Intramolecular structure factor of a rigid molecule: limits and scaling

1. Premises and conventions

- A molecule has n point sites at fixed separations l_ab, with l_aa = 0. Site a has a real scattering length b_a, independent of k.
- All orientations are equally likely. k is the magnitude of the scattering vector.
- j₀(y) = sin y / y, with j₀(0) = 1.
- Sums over a and b run over all ordered pairs, including a = b.

The single-molecule scattering is P(k) = ⟨|Σ_a b_a exp(i k·r_a)|²⟩, averaged over orientations. Let u be the cosine of the angle between k and r_a − r_b. It is uniform on [−1, 1], and the odd part of the exponential integrates to zero:

ω_ab(k) = ½ ∫₋₁¹ cos(k l_ab u) du = j₀(k l_ab)

P(k) = Σ_ab b_a b_b j₀(k l_ab)

In a gas whose molecules have independent, uniformly distributed positions in an infinite volume, cross terms between molecules vanish at k ≠ 0. P(k) is then the whole intensity per molecule.

Setting: H₂O as an oxidant process gas, modelled as three rigid sites with O–H length r = 0.96 Å and H–O–H angle θ = 104.5°. The H–H distance is

s = 2r sin(θ/2) = 1.52 Å.

2. Dimensional analysis

P depends on k, r, θ, b_O and b_H. It is homogeneous of degree two in the scattering lengths, and k and r enter through kr. Three dimensionless parameters remain:

x = kr,  σ = s/r = 2 sin(θ/2),  β = b_H/b_O  (b_O ≠ 0)

There are four ordered O–H pairs and two ordered H–H pairs, so

F(x; σ, β) = P/b_O² = 1 + 2β² + 4β j₀(x) + 2β² j₀(σx).

Scaling all bond lengths by λ at fixed angle scales every crossover wavevector by 1/λ. For the given angle σ = 1.58.

3. Small k

Insert j₀(y) = 1 − y²/6 + y⁴/5! − …:

F = (1 + 2β)² − (2β + β²σ²) x²/3 + (2β + β²σ⁴) x⁴/60 − …

For n equal scatterers of length b the general form is

P/b² = n² (1 − k²Rg²/3 + …),  Rg² = (1/(2n²)) Σ_ab l_ab².

This Rg is the root-mean-square distance from the centroid c. Writing r_a − r_b = (r_a − c) − (r_b − c), the cross terms sum to zero, so Σ_ab l_ab² = 2n Σ_a |r_a − c|².

For the three-site molecule

Rg² = r²(2 + σ²)/9 = r²(4 − 2 cos θ)/9,

which gives Rg = 0.679 Å. This is a geometric radius with equal weights, not a mass-weighted one.

Error bound. Repeated integration of cos y ≤ 1 from zero gives, for every real y,

1 − y²/6 ≤ j₀(y) ≤ 1 − y²/6 + y⁴/5!.

Hence for β = 1 and every x the polynomials

G₂ = 9 − (2 + σ²)x²/3,  G₄ = G₂ + (2 + σ⁴)x⁴/60

enclose the result: G₂ ≤ F ≤ G₄. An error of G₂ below a fraction ε of the forward value 9 is guaranteed for

x ≤ x_G = [9·60 ε/(2 + σ⁴)]^(1/4).

With ε = 1 % this is k ≤ 0.937 Å⁻¹.

Values for β = 1:

k (Å⁻¹) | kr | F | G₂ | G₄
0.5 | 0.480 | 8.66 | 8.65 | 8.66
1 | 0.960 | 7.73 | 7.62 | 7.73
1.5 | 1.44 | 6.42 | 5.89 | 6.48
2 | 1.92 | 5.03 | 3.47 | 5.34
3 | 2.88 | 2.93 | −3.44 | 6.02

4. Large k

The self terms survive and the pair terms decay as 1/x:

F = 1 + 2β² + [4β sin x + (2β²/σ) sin(σx)]/x

Since |sin| ≤ 1,

|F − 1 − 2β²| ≤ (4|β| + 2β²/σ)/x.

For β = 1 the plateau is 3. A deviation of at most a fraction ε of the plateau is guaranteed for

x ≥ x_P = (4 + 2/σ)/(3ε).

With ε = 1 % this is k ≥ 183 Å⁻¹.

The two guaranteed limits scale differently with tolerance: x_G ∝ ε^(1/4) and x_P ∝ 1/ε. Their ratio x_P/x_G therefore grows as ε^(−5/4) when ε is reduced.

5. Crossover between the two regimes

Equal scatterers pass from n² at k = 0 to n at k → ∞. The small-k parabola reaches the plateau value where n²(1 − k²Rg²/3) = n:

k* Rg = √[3(1 − 1/n)]

For large n this is √3 [1 − 1/(2n) + …]. For n = 3, k* = √2/Rg, which is 2.08 Å⁻¹ here.

The full function first reaches 3 at the first zero x_c of 2j₀(x) + j₀(σx). To locate it:

- j₀(y) falls from y = 0 to its first minimum y₁, where tan y₁ = y₁ and π < y₁ < 3π/2.
- Here σ > 1, so both terms fall on 0 < x < y₁/σ.
- The sum starts at 3 and is negative at x = y₁/σ for the given angle. It therefore has one zero in this interval.

The result is x_c = 2.83, or k_c = 2.95 Å⁻¹. Since G₂ is a lower bound on F, the parabola reaches the plateau value first: k* < k_c.

The parabola G₂ cuts the plateau value 3 at k*, well before the full function F reaches it at k_c, while G₄ turns upward without reaching it. The curves show F and its two bounds against k for β = 1, with r = 0.96 Å and θ = 104.5° held fixed. All three merge at small k and separate as the crossover is approached.

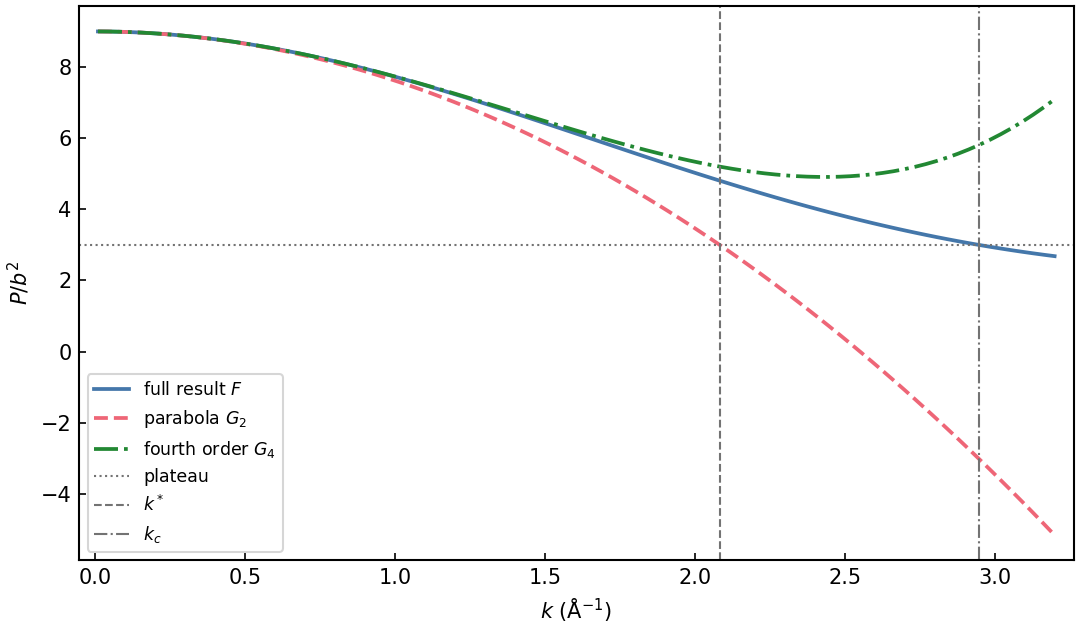

Each pair has its own scale, the first zero of its j₀:

- H–H: k = π/s = 2.07 Å⁻¹
- O–H: k = π/r = 3.27 Å⁻¹

Their ratio is σ.

6. Bond angle

Small angle, θ → 0 at fixed x. The H sites merge and σ → θ:

F = 1 + 4β² + 4β j₀(x) − β²θ²x²/3 + …

The leading part is a two-site molecule with relative scattering lengths 1 and 2β. The expansion requires θx ≪ 1.

For θ ≪ 1 and β of order one, two lengths separate and F has three levels:

- x ≪ 1: (1 + 2β)²
- 1 ≪ x ≪ 1/θ: 1 + 4β²
- x ≫ 1/θ: 1 + 2β²

For β = 1 these are 9, 5 and 3. The H–H term has fallen to half its initial value when j₀(θx) = 1/2, that is at x = 1.90/θ.

Inside the middle window the O–H oscillation has envelope 4|β|/x and the H–H correction has size β²θ²x²/3. They are equal at

x = [12/(|β|θ²)]^(1/3).

Near-linear molecule, θ = π − δ with δ → 0 at fixed x. Now σ = 2 cos(δ/2) = 2 − δ²/4 + …, and

F = F(δ = 0) + (β²δ²/4)[j₀(2x) − cos 2x] + …

The phase σx shifts by xδ²/4, so the expansion requires xδ² ≪ 1 as well as δ ≪ 1. Bending enters at second order in δ.

For equal scatterers Rg/r rises from √2/3 at θ = 0 to √(2/3) at θ = π, a factor √3.

7. Scattering contrast

Small |β|: the O self term dominates,

F = 1 + 4β j₀(x) + O(β²).

Large |β|: the H pair dominates,

F = 2β²[1 + j₀(σx)] + 4β j₀(x) + 1.

The relative leading correction is 2j₀(x)/{β[1 + j₀(σx)]}. The O self term equals the H-pair term at

|β| = {2[1 + j₀(σx)]}^(−1/2),

which tends to 1/2 for x → 0 and to 1/√2 for x → ∞.

Opposite signs, β near −1/2. Define the net amplitude ν = 1 + 2β. At ν = 0 forward scattering vanishes and the expansion starts at second order:

F = x² cos²(θ/2)/3 + …  (ν = 0, θ < π)

For small nonzero ν the constant ν² competes with the quadratic term. With C = −(2β + β²σ²) > 0 they are equal at

x_ν = |ν| √(3/C), which tends to √3 |ν|/cos(θ/2) as ν → 0 at fixed θ < π.

For an assumed model contrast β = −0.45, the crossover lies at k = 0.288 Å⁻¹.

The sign of the initial slope in k² follows from C. F rises from k = 0 when −2/σ² < β < 0, and falls when β > 0 or β < −2/σ². For the given angle −2/σ² = −0.800. At this value the quadratic term vanishes and the fourth-order term is (1 − 1/σ²)x⁴/15, positive because σ > 1.

Linear molecule at ν = 0. The quadratic term also vanishes, leaving

F = x⁴/20 + …

For a slight bend δ ≪ 1 at ν = 0 the leading terms are δ²x²/12 and x⁴/20. They are equal at x = δ√(5/3). If in addition 0 < |ν| ≪ δ², there are three successive small-x laws:

- x ≪ 2√3 |ν|/δ: F ≈ ν²
- 2√3 |ν|/δ ≪ x ≪ δ√(5/3): F ≈ δ²x²/12
- δ√(5/3) ≪ x ≪ 1: F ≈ x⁴/20

8. Summary for equal scatterers at the given geometry

- Radius of gyration: 0.679 Å
- Error of the parabola guaranteed below 1 % of the forward value: k ≤ 0.937 Å⁻¹
- Parabola meets the plateau value: k* = 2.08 Å⁻¹
- Full function first meets the plateau value: k_c = 2.95 Å⁻¹
- Plateau guaranteed within 1 %: k ≥ 183 Å⁻¹

These numbers follow from rigid separations, point scatterers and isotropic orientations.